# Steady gallium fraction in an ion-milled silicon surface

## Statement and premises

I take a flat silicon target milled by a uniform beam of gallium ions. The quantity I want is $x_s$, the number of gallium atoms divided by the number of all atoms in the surface layer from which sputtered atoms come. The result to be derived is

$$x_s=\frac{1}{Y},\qquad Y>1,$$

where $Y$ is the mean number of atoms of both kinds, gallium and silicon, sputtered per incident ion.

My premises are these.

1. **Retention.** Every incident ion comes to rest in the target. None is reflected and none passes through, so each ion adds one gallium atom before any sputtering of gallium is counted.
2. **Sputtering.** Each ion removes on average $Y$ atoms from the surface layer, and $Y$ stays constant during the exposure.
3. **Proportionality.** A sputtered atom is gallium with probability $x_s$ and silicon with probability $1-x_s$.
4. **No other loss.** Gallium leaves the target by sputtering alone. The target is thick, laterally uniform and initially free of gallium.

I write $\Phi$ for the fluence, the number of incident ions per area. All rates below are per unit fluence. For a quantity counted in atoms per area, the rate is then a number of atoms per ion.

## The balance that fixes the surface fraction

Let $G$ be the number of gallium atoms per area held in the target. By premise 1, each ion adds one gallium atom. By premises 2 and 3, each ion removes $Yx_s$ gallium atoms. Premise 4 excludes further terms, so

$$\frac{dG}{d\Phi}=1-Yx_s .$$

In the steady state, the gallium distribution measured from the receding surface no longer changes. Its total $G$ is then constant, the left side is zero, and

$$1-Yx_s=0\quad\Longrightarrow\quad x_s=\frac1Y .$$

The condition on $Y$ comes from the same balance. A fraction cannot exceed 1, so $dG/d\Phi\ge 1-Y$. For $Y<1$ this bound is positive: gallium accumulates at every fluence and no steady state exists. For $Y>1$ the value $1/Y$ lies between 0 and 1.

The balance gives the value that a steady state must have. It remains to show that milling leads to such a state, which I do next for a target without internal mixing.

## Depth counted in atoms

I measure depth by $s$, the number of atoms per area lying between the present surface and the point considered. This coordinate needs no assumption about the volume that an implanted gallium atom occupies.

Let $p(s)\,ds$ be the probability that an ion stops between $s$ and $s+ds$, and let

$$P(s)=\int_0^s p(s')\,ds',\qquad P(0)=0,\qquad P(\infty)=1 .$$

The last equality is premise 1. For this part I add two premises: $p(s)$ keeps its form during milling, and atoms of the target keep their order in depth.

I now follow a thin slab of material at depth $s$. Per ion, $Y$ atoms are removed from above it and $P(s)$ atoms are inserted above it. Its depth therefore changes as

$$\frac{ds}{d\Phi}=-\bigl[Y-P(s)\bigr].$$

Since $Y>1\ge P$, the bracket is positive and every slab moves toward the surface.

Let the slab contain $m$ atoms per area, of which $g$ are gallium, so that $x=g/m$. Ions stopping inside it add gallium atoms at the rate $p\,m$. This addition raises both counts:

$$\frac{dg}{d\Phi}=p\,m,\qquad \frac{dm}{d\Phi}=p\,m .$$

The quotient rule gives

$$\frac{dx}{d\Phi}=\frac{1}{m}\frac{dg}{d\Phi}-\frac{g}{m^2}\frac{dm}{d\Phi}=p\,(1-x).$$

The factor $1-x$ appears because an added gallium atom also enlarges the total by which $g$ is divided.

## Integration from the initial depth to the surface

Dividing the rate of $x$ by the rate of $s$, I obtain

$$\frac{dx}{ds}=-\frac{p(s)\,(1-x)}{Y-P(s)} .$$

With $dP=p\,ds$ this separates into

$$\frac{dx}{1-x}=-\frac{dP}{Y-P}.$$

The slab starts at depth $s_0$ with $x=0$. I abbreviate $P_0=P(s_0)$ and integrate until the slab has reached depth $s$:

$$-\ln(1-x)=\int_{P(s)}^{P_0}\frac{dP'}{Y-P'}=\ln\frac{Y-P(s)}{Y-P_0}.$$

Taking the exponential and solving for $x$,

$$1-x=\frac{Y-P_0}{Y-P(s)},\qquad x=\frac{P_0-P(s)}{Y-P(s)} .$$

At the surface $P(s)=0$, hence

$$x_s=\frac{P(s_0)}{Y}.$$

This is the surface fraction at the moment when material from initial depth $s_0$ is exposed. It starts at zero and never decreases as milling proceeds, because $P$ is a cumulative probability.

The fluence at which that material is exposed follows from the equation for $ds/d\Phi$:

$$\Phi(s_0)=\int_0^{s_0}\frac{ds}{Y-P(s)} .$$

The integrand lies between $1/Y$ and $1/(Y-1)$, so

$$\frac{s_0}{Y}\le\Phi(s_0)\le\frac{s_0}{Y-1}.$$

Every initial depth is thus reached at a finite fluence, and $s_0\to\infty$ as $\Phi\to\infty$. Then $P(s_0)\to1$ and $x_s\to1/Y$. The steady state is reached as a limit, with the value required by the balance.

## The steady profile below the surface

At a fixed depth $s$, the slab present after a large fluence started from a large $s_0$. Setting $P_0=1$ gives

$$x(s)=\frac{1-P(s)}{Y-P(s)} .$$

Its derivative with respect to $P$ is

$$\frac{dx}{dP}=\frac{-(Y-P)+(1-P)}{(Y-P)^2}=-\frac{Y-1}{(Y-P)^2}<0 .$$

Since $P$ does not decrease with depth, the gallium fraction has its largest value at the surface. This holds even when $p(s)$ has its maximum below the surface: material that arrives at the surface has passed through the whole stopping distribution and has collected gallium throughout.

The steady gallium fraction falls from its largest value at the surface, whereas the stopping distribution starts at zero there and peaks deeper in the target. The plot shows $x(s)$ and the dimensionless $\ell p(s)$ against $s/\ell$ for an assumed yield $Y=$ 2.5 and the assumed form $p(s)=(s/\ell^2)e^{-s/\ell}$, where $\ell$ is half the mean stopping depth $\bar s$, counted in atoms per area.

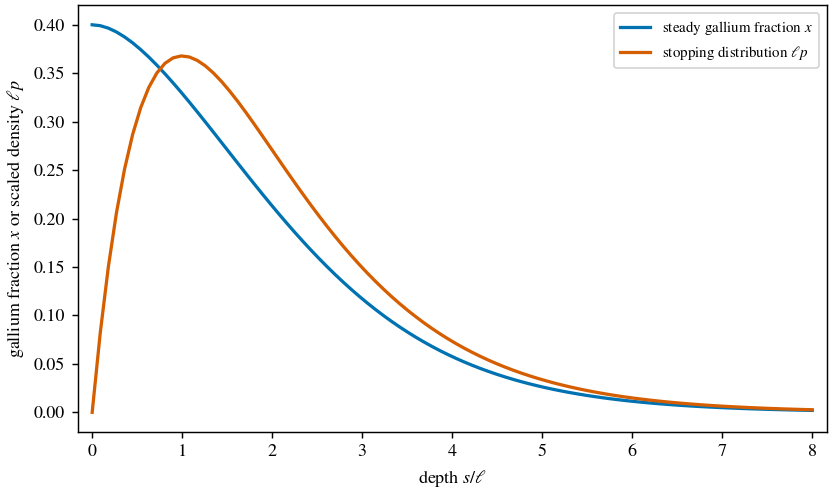

The steady gallium content is

$$G_\infty=\int_0^\infty\frac{1-P(s)}{Y-P(s)}\,ds .$$

Because $Y-P\ge Y-1$, it satisfies

$$G_\infty\le\frac{1}{Y-1}\int_0^\infty\bigl[1-P(s)\bigr]ds=\frac{\bar s}{Y-1},$$

where $\bar s=\int_0^\infty s\,p(s)\,ds$ is the mean stopping depth. The equality follows by partial integration. A finite mean depth therefore gives a finite steady content.

## Mixing leaves the surface value unchanged

I now drop the premise that atoms keep their order. As a test, I divide the implanted region into three layers, each holding a fixed number of atoms and each uniform inside. Ions stop in them with probabilities $p_1,p_2,p_3$, whose sum is 1. Neighbouring layers also exchange $k$ atoms per ion in each direction, chosen in proportion to concentration.

To keep the layer populations fixed, $Y-p_1$ atoms per ion move from layer 2 to layer 1, and $Y-p_1-p_2$ move from layer 3 to layer 2. Pure silicon enters layer 3 from below at $Y-1$ atoms per ion. The steady gallium balances are

$$0=p_1+(Y-p_1)x_2-Yx_1+k(x_2-x_1),$$

$$0=p_2+(Y-p_1-p_2)x_3-(Y-p_1)x_2+k(x_1-2x_2+x_3),$$

$$0=p_3-(Y-p_1-p_2)x_3+k(x_2-x_3).$$

When I add them, every transfer between layers cancels. What remains is

$$0=p_1+p_2+p_3-Yx_1=1-Yx_1 .$$

Thus $x_1=1/Y$ for any exchange rate $k$. Mixing changes the deeper fractions $x_2$ and $x_3$, while the surface fraction is fixed by the total gain and loss.

## Which yield enters

The definition of $Y$ matters, so I separate the sputtered atoms by element. In the steady state

$$Y_{\mathrm{Ga}}=Yx_s=1,\qquad Y_{\mathrm{Si}}=Y(1-x_s)=Y-1 .$$

One gallium atom leaves for each one that arrives, and the remaining $Y-1$ sputtered atoms are silicon. If the known quantity is the steady silicon yield $Y_{\mathrm{Si}}$, then $Y=1+Y_{\mathrm{Si}}$ and

$$x_s=\frac{1}{1+Y_{\mathrm{Si}}} .$$

The expression $1/Y_{\mathrm{Si}}$ is the ratio of gallium to silicon atoms at the surface:

$$\frac{x_s}{1-x_s}=\frac{1}{Y-1}=\frac{1}{Y_{\mathrm{Si}}} .$$

## What the two main premises contribute

**Retention.** Suppose a fraction $\eta$ of the ions is retained, and $Y$ still counts atoms sputtered from the target per incident ion. The gain becomes $\eta$, and the steady balance $\eta=Yx_s$ gives $x_s=\eta/Y$, provided $\eta\le Y$. Full retention, $\eta=1$, restores $1/Y$.

**Proportionality.** Suppose instead that all ions are retained but a surface gallium atom is $r$ times as likely to be sputtered as a surface silicon atom. The gallium share of the sputtered atoms is then

$$\frac{r x_s}{r x_s+1-x_s}.$$

Steady gain and loss require this share to equal $1/Y$. Multiplying out,

$$Yr x_s=r x_s+1-x_s\quad\Longrightarrow\quad x_s=\frac{1}{1+r(Y-1)} .$$

For $r=1$ the denominator is $Y$. For $r>1$ the steady surface contains less gallium than $1/Y$, and for $0<r<1$ it contains more. Proportional sputtering is the premise that makes the composition of the surface equal to that of the sputtered atoms.

## Numerical illustration: gallium milling of a silicon model target

The beam consists of singly charged gallium ions at 30 keV with a current density of 40 A/m². For this energy I use an assumed total yield $Y=$ 2.5 and an assumed mean stopping depth $d=$ 30 nm. The unmilled target has an assumed atomic density $n=$ 5 × 10²² cm⁻³. The numbers below are results of this model.

The steady surface fraction is

$x_s=1/Y=$ 0.400.

Per ion, the steady surface loses one gallium atom and 1.50 silicon atoms. The gallium-to-silicon ratio at the surface is 0.667, which differs from the gallium fraction as derived above.

To find how much milling is needed, I assume the stopping distribution

$$p(s)=\frac{s}{\ell^2}e^{-s/\ell},\qquad P(s)=1-\left(1+\frac{s}{\ell}\right)e^{-s/\ell}.$$

Its mean is $2\ell$, so $\ell=nd/2=$ 7.50 × 10¹⁶ cm⁻². I ask when the surface reaches a share $f=$ 0.95 of its steady gallium fraction. Since $x_s=P(s_0)/Y$, the condition is $P(s_0)=f$. With $u_0=s_0/\ell$ it reads

$$(1+u_0)e^{-u_0}=1-f .$$

The root is $u_0=$ 4.74. The silicon then exposed lay at an initial depth $s_0/n=u_0d/2=$ 71.2 nm. The required fluence is

$$\Phi=\ell\int_0^{u_0}\frac{du}{Y-1+(1+u)e^{-u}},$$

which gives $\Phi=$ 1.91 × 10¹⁷ cm⁻². At the stated current density $j$, the exposure time is $t=e\Phi/j=$ 7.65 s, where $e$ is the elementary charge. At that moment the surface gallium fraction is $f/Y=$ 0.380.

With continued milling the fraction tends to 0.400, and the gallium held per area tends to $G_\infty=$ 7.22 × 10¹⁶ cm⁻². This content lies below the derived bound $nd/(Y-1)=$ 1.00 × 10¹⁷ cm⁻².